Rigid clamps and the buckling of a released nanosheet

1. Result and the assumption examined

A released Si sheet of thickness t spans a length L between source and drain. The epitaxy there squeezes it along its length. With ends that cannot rotate,

e_c = π²t²/(3L²),  A = (2L/π) √(e − e_c) for e > e_c.

e: compressive strain imposed on the span, counted positive. e_c: its value at buckling. A: mid-span deflection.

Assumption examined: the source and drain faces hold the sheet ends at zero slope. Here the faces may tilt elastically. The threshold then falls by the fraction 6t/(πL) to first order in t/L, if sheet and source/drain have equal moduli.

2. Model and conventions

- x runs along the sheet, from −L/2 to L/2. w(x) is the deflection; a prime means d/dx.
- The sheet is flat before loading, uniform, linearly elastic, and bends without shear deformation. Slopes are small.
- The sheet is wide and its strain across the width is fixed. One plane-strain modulus Y = E/(1 − ν²) then serves for stretching and bending (E: Young's modulus, ν: Poisson ratio).
- Width b, cross-section S = bt, second moment I = bt³/12, so I/S = t²/12.
- P is the axial force, positive in compression. The mean separation of the two end faces is held fixed while the sheet bends.

Bending takes up part of the imposed shortening. The rest compresses the sheet:

P/(YS) = e − (1/2L) ∫ w'² dx.  (1)

Transverse equilibrium, with no transverse load:

YI w'''' + P w'' = 0,  w(±L/2) = 0.  (2)

3. Where the assumption enters

Equations (1) and (2) do not mention the slope at the ends. Two more conditions are needed, and the rigid clamp supplies them: w'(±L/2) = 0.

Put q² = P/(YI) and u = qL/2. The even solutions of (2) that vanish at the ends are

w = A (cos qx − cos u)/(1 − cos u),  w(0) = A.  (3)

Their end slope is proportional to sin u. Zero slope first occurs at u = π. Hence P = 4π²YI/L², and division by YS gives e_c = π²t²/(3L²). The shape is w = (A/2)(1 + cos(2πx/L)), for which (1/2L)∫w'² dx = π²A²/(4L²). Equation (1) then gives the amplitude formula of section 1.

So the clamp condition fixes both the number π² in e_c and the shape used for A.

4. Dropping it: faces that tilt

Let each face resist rotation with stiffness k (moment per angle). The moment balance at the ends is

YI w'' = −k w' at x = L/2,  YI w'' = +k w' at x = −L/2.

Define the clamp length ℓ = YI/k and the ratio λ = ℓ/L. Rigid clamps are λ = 0. Inserting (3) gives

tan u = −2λu.  (4)

For 0 < u < π/2 the left side is positive and the right side negative: no root. Between π/2 and π, tan u + 2λu rises from −∞ to 2πλ > 0: one root, u₁.

Odd shapes must be checked too. They combine sin qx with a term linear in x, and the end conditions give

u cos u − sin u = 2λu² sin u.

The left side is zero at u = 0 and has derivative −u sin u, so it is negative for 0 < u ≤ π. The right side is not negative there. No odd shape therefore precedes u₁, and the threshold is

e₁ = u₁²t²/(3L²).  (5)

First correction. Write u₁ = π − δ. Equation (4) becomes tan δ = 2λ(π − δ), so δ = 2πλ + O(λ²). Then

e₁ = e_c (1 − 4λ) + O(λ²) e_c.  (6)

Second route to the factor 4. Let w be the rigid-clamp shape with force P_c, and v the shape with tilting faces and force P₁. Multiply the equation for v by w and the equation for w by v, integrate by parts, and subtract:

(P₁ − P_c) ∫ w'v' dx = [YI w''v'] taken from −L/2 to L/2.

The end conditions replace v' by −YI v''/k on the right and +YI v''/k on the left. To first order v'' may be replaced by w'':

P₁ − P_c = −(YI ℓ) · 2 w''(L/2)² / ∫ w'² dx = −4λP_c.

The threshold falls because the clamp moments, which are nonzero in the rigid case, now do work on the tilt.

5. The amplitude

Equation (2) is linear in w. A bent sheet on the branch that starts at e₁ therefore keeps P = P₁ while e grows. For shape (3),

(1/2L) ∫ w'² dx = A²u²[1 − sin(2u)/(2u)] / [L²(1 − cos u)²].

With (1), at u = u₁,

A = L (1 − cos u₁)/u₁ · √{(e − e₁)/[1 − sin(2u₁)/(2u₁)]}.  (7)

Expand the three factors to first order in λ:

- 1 − cos u₁ = 2
- 1/u₁ = (1 + 2λ)/π
- 1 − sin(2u₁)/(2u₁) = 1 + 2λ

Together they give

A ≈ (2L/π)(1 + λ) √(e − e_c(1 − 4λ)).  (8)

Keep the shifted threshold under the root. Expanding the root as well, for fixed e > e_c, gives the relative change of A as

λ [1 + 2e_c/(e − e_c)],

which diverges as e → e_c. That expansion requires 4λe_c ≪ e − e_c. Form (8) does not divide by e − e_c.

6. The clamp length from elasticity

Model each source/drain as an isotropic elastic half-space in plane strain, with modulus E_b = E/(1 − ν²) of its own material. Its face is free of load outside the sheet's end. There the bending moment M per unit width acts as a linear normal pressure

p(y) = 12My/t³,  |y| < t/2,

with y measured across the thickness. The uniform pressure from P displaces the face evenly in y and adds no tilt.

Flamant's solution for a line load gives the inward displacement of the face, up to a constant:

g(y) = −(2/(πE_b)) ∫ p(s) ln|y − s| ds.

Define the tilt θ as the rotation on which M does the same work: Mθ = ∫ p g dy. With y = tη/2 and s = tξ/2,

θ = −(18M/(πE_b t²)) J,  J = ∫∫ ξη ln|ξ − η| dξ dη over −1 < ξ, η < 1.

The scale t/2 inside the logarithm drops out, since the integral of ξ vanishes. The inner integral is

∫ ξ ln|ξ − η| dξ = ((1 − η²)/2) ln[(1 − η)/(1 + η)] − η.

Multiply by η and integrate. The first term gives −1/3, the second −2/3, so J = −1. Hence

θ = 18M/(πE_b t²).

Per unit width, k = M/θ = πE_b t²/18 and YI = Yt³/12. With ρ = Y/E_b,

ℓ = 3ρt/(2π),  4λ = 6ρt/(πL).

The corrected threshold becomes

e₁ ≈ (π²t²/(3L²)) [1 − 6ρt/(πL)].  (9)

The relative correction is of first order in t/L. Equal scaling of t and L leaves it unchanged, and a stiffer source/drain (smaller ρ) reduces it.

7. Size for the squeezed Si sheet

Take t = 5 nm and L = 100 nm, with an assumed modulus ratio ρ = 1. The absolute moduli cancel. The numbers belong to this isotropic model.

Clamp length: ℓ = 2.39 nm, so λ = 0.0239.

Buckling strain:
- rigid faces: 0.822 %
- first correction, (9): 0.744 %
- full root of (4), with (5): 0.750 %

The first correction lowers the threshold by 9.55 % of its rigid value; the full root lowers it by 8.85 %.

Mid-span deflection at two imposed strains:

At e = 0.8 %
- rigid faces: 0 nm (flat)
- first correction, (8): 1.54 nm
- full root, (7): 1.45 nm

At e = 1.0 %
- rigid faces: 2.68 nm
- first correction, (8): 3.30 nm
- full root, (7): 3.24 nm

The strain of 0.8 % lies between the two thresholds. Rigid faces predict a flat sheet there; tilting faces predict a buckled one. At 1.0 % both predict buckling, and the first correction raises the deflection by 23.0 %. This exceeds the fractional shift of the threshold, because e − e_c is a small difference whose change enters A.

Compared with rigid faces, tilting faces let the sheet buckle at a smaller strain and deflect further once it has buckled; the plot shows this as A against e, with t = 5 nm, L = 100 nm and ρ = 1 held fixed. The gap between the rigid and tilting cases is widest at the rigid threshold e_c and narrows as e grows beyond it.

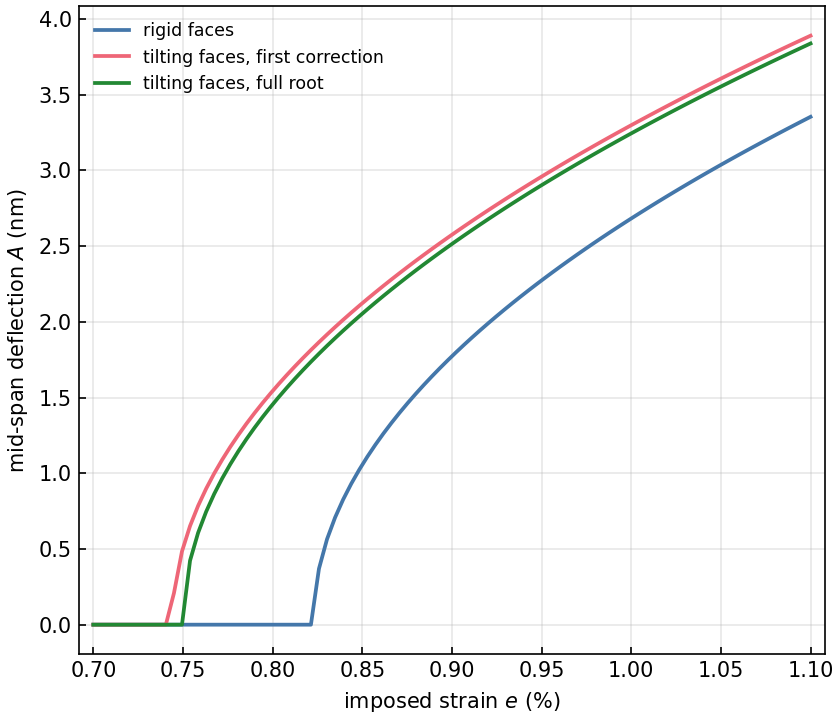

Length needed for a smaller correction: by (9), the threshold shift falls to 5 % at L = 6ρt/(π · 5 %) = 191 nm for the same thickness and modulus ratio.

8. Summary

- Assumption: zero slope at the source and drain faces. It enters as the end condition that selects u = π.
- Correction: tan u = −2λu replaces sin u = 0. To first order, e_c is multiplied by 1 − 4λ and the amplitude prefactor by 1 + λ.
- Clamp model: a half-space under linear pressure gives λ = 3ρt/(2πL).
- Consequence: for e₁ < e < e_c the sheet has a buckled equilibrium that the rigid-clamp formula misses.